Dilute disc voids in a thin joint: limits and scaling

1. Model and dimensions

Two thick solids, conductivities k₁ (z < 0) and k₂ (z > 0), meet at z = 0. Mean heat flux q runs along +z. The joint holds n thin disc voids of radius a per unit area. Steady conduction, constant conductivities, solids much thicker than the void spacing. ΔR is the areal resistance added to that of the void-free joint.

Base case: voids insulate, bond resistance is zero. Define

k_s = 2k₁k₂/(k₁ + k₂), so 1/k₁ + 1/k₂ = 2/k_s.

Further parameters: bond areal resistance R_b, gas conductivity k_g, central void height t₀. Dimensional analysis gives

ΔR = (n a³/k_s) F(k₁/k₂, a√n, k_s R_b/a, k_g a/(k_s t₀), t₀/a).

Thin voids: t₀/a → 0 at fixed k_g a/(k_s t₀). Note that n a³ is a length; the dimensionless measure of diluteness is a√n.

2. One insulating void

Let φ(r,|z|) be harmonic, decaying, with face value √(a² − r²) for r < a and 0 for r > a. Its Hankel form is

φ = ∫₀^∞ J₀(Kr) e^(−K|z|) [sin Ka − Ka cos Ka]/K² dK.

The standard integrals of J₀ with sine and cosine give, at the face,

−∂φ/∂|z| = π/2 for r < a,
−∂φ/∂|z| = arcsin(a/r) − a/√(r² − a²) for r > a.

Add to the uniform-flux solution the temperatures u₁ = 2qφ/(πk₁) and u₂ = −2qφ/(πk₂). The total flux then vanishes on the disc. Outside it, temperature and flux are continuous. The temperature jump is

u₁ − u₂ = (4q/(πk_s)) √(a² − r²).

Lateral averages of the perturbation carry no net flux, so they are constant in z within each solid. The added drop is therefore the area average of the jump. With ∫√(a² − r²) dA = 2πa³/3:

ΔR = 8n a³/(3k_s), to first order in n.

At fixed coverage c = πna² this is ΔR = 8ca/(3πk_s): proportional to radius.

3. Conductivity ratio

ΔR = (4n a³/3)(1/k₁ + 1/k₂).

k₂ ≫ k₁: ΔR = (4n a³/(3k₁))(1 + k₁/k₂).
k₂ ≪ k₁: ΔR = (4n a³/(3k₂))(1 + k₂/k₁).

The two contributions cross at k₁ = k₂. The poorer conductor sets the limit.

4. Coverage

Small a√n. Far from a void, the expansion of the outside flux gives an excess 2q a³/(3πr³). On a square lattice of spacing d = 1/√n, each void receives this from all others:

ΔR = (8n a³/(3k_s)) [1 + (2S/(3π))(a/d)³ + O((a/d)⁵)],
S = Σ′(i² + j²)^(−3/2) = 4ζ(3/2)β(3/2) = 9.03,

where β(s) is Dirichlet's beta function and the prime omits the origin. The coefficient of (a/d)³ is 1.92. This term would reach unity at a/d = 0.805, but neighbouring discs touch earlier, at a/d = 1/2.

Large coverage. Let merged voids leave circular bonded islands of radius b on a square lattice of spacing d, b ≪ d. An isothermal disc on a half-space has resistance 1/(4kb). Each island carries qd². The other islands, with the mean flux subtracted, shift its face temperature by qd²M/(2πkd), where M = 4ζ(1/2)β(1/2) = −3.90. Adding both sides:

R = (d²/(2k_s b)) [1 + 2Mb/(πd) + …].

The correction reaches minus one at b/d = 0.403. The crossover between dilute voids and dilute islands thus lies at feature sizes of order d.

5. Bond resistance

Outside the disc let the bond have areal resistance R_b, without lateral conduction. Put B = k_s R_b/a and v = ΔR/n.

Small B. By minimum dissipation at fixed total flux, the first-order cost of the bond is R_b∫f² dA/q², with f the outside flux of section 2. At distance s from the edge, f ≈ (2q/π)√(a/(2s)). The integral is logarithmic. It is cut off at s ~ k_s R_b, where the drops in bond and solids become comparable, and at s ~ a:

v = (8a³/(3k_s)) [1 + (3B/(2π)) ln(1/B) + O(B)].

Large B. The flux displaced by the disc, πa²q, crosses the bond elsewhere and adds R_bπa²q to the integrated jump. It spreads over a distance ~k_s R_b ≫ a. On the disc itself the missing uniform flux gives the jump (q/(πk_s))∫dA′/|r − r′|. The double integral over the disc is 16πa³/3, hence

v = πa²R_b + 16a³/(3k_s) + smaller terms.

The leading laws πa²R_b and 8a³/(3k_s) cross at

a_b = 3πk_s R_b/8.

6. Gas conduction

Set R_b = 0 again. Let the void height be t = t₀√(1 − r²/a²), t₀ ≪ a. Try a uniform gas flux q_g. The solids then see a deficit q − q_g, so

jump = (4(q − q_g)/(πk_s)) √(a² − r²), q_g = k_g·jump/t = X(q − q_g),
X = 4k_g a/(πk_s t₀).

Both sides are uniform, so the trial is consistent:

v = (8a³/(3k_s))/(1 + X).

X ≪ 1: v = (8a³/(3k_s))(1 − X + …).
X ≫ 1: v = (2πa²t₀/(3k_g))(1 − 1/X + …).

The crossover X = 1 lies at a_g = πk_s t₀/(4k_g).

The curve for the gas-filled void leaves the a³ law of the insulating void near a_g and levels off at the a² law of the gas limit; at a_g itself it lies at half the value where the two laws cross. Plotted is v/a², divided by its gas limit 2πt₀/(3k_g), against a/a_g for thin voids with R_b = 0 and with k_s, k_g and t₀ held fixed.

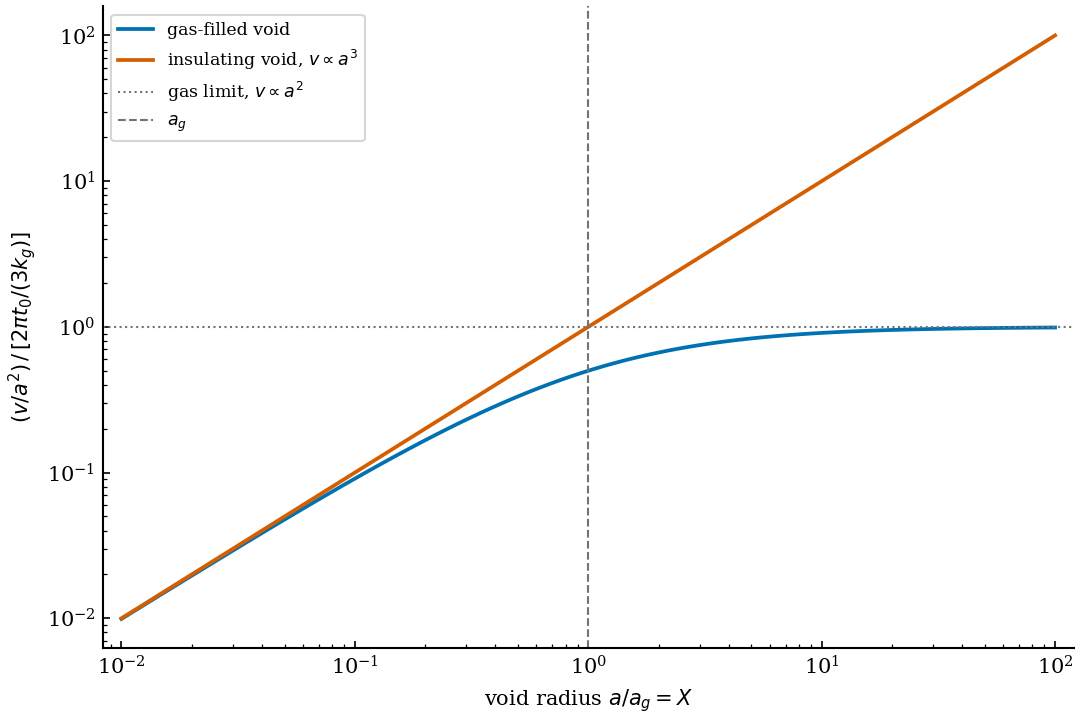

If a_b ≪ a_g, v scales as a² below a_b, as a³ between, and as a² above a_g.

7. Numbers: gas pockets in an indium joint between silicon and molybdenum

Silicon: k₁ = 130 W/(m K) (compiled value, Ioffe Institute). The other inputs define a model. The molybdenum side has an assumed k₂ = 140 W/(m K), the indium bond an assumed R_b = 0.01 mm² K/W, the gas an assumed k_g = 0.02 W/(m K), and the pockets an assumed t₀ = 1000 nm. Take a = 0.1 mm on a square lattice with d = 1 mm.

Quantity | Model value
k_s | 135 W/(m K)
coverage πna² | 0.0314
ΔR = 8na³/(3k_s) | 0.0198 mm² K/W
blocked-area estimate πna²R_b | 3.14 × 10⁻⁴ mm² K/W
relative lattice correction | +0.00192
relative bond correction, leading logarithm | +0.0277
relative gas correction, −X | −0.0189
lower crossover a_b | 1590 nm
upper crossover a_g | 5.29 mm

The chosen radius lies between the crossovers, in the a³ range. ΔR exceeds R_b itself, although the voids cover less than a tenth of the joint: the cost is constriction in the solids, which the blocked-area estimate omits. At q = 1 W/mm² the added drop is 0.0198 K.

At this spacing, doubling a multiplies the base-case ΔR by 8. At fixed coverage, halving a halves it.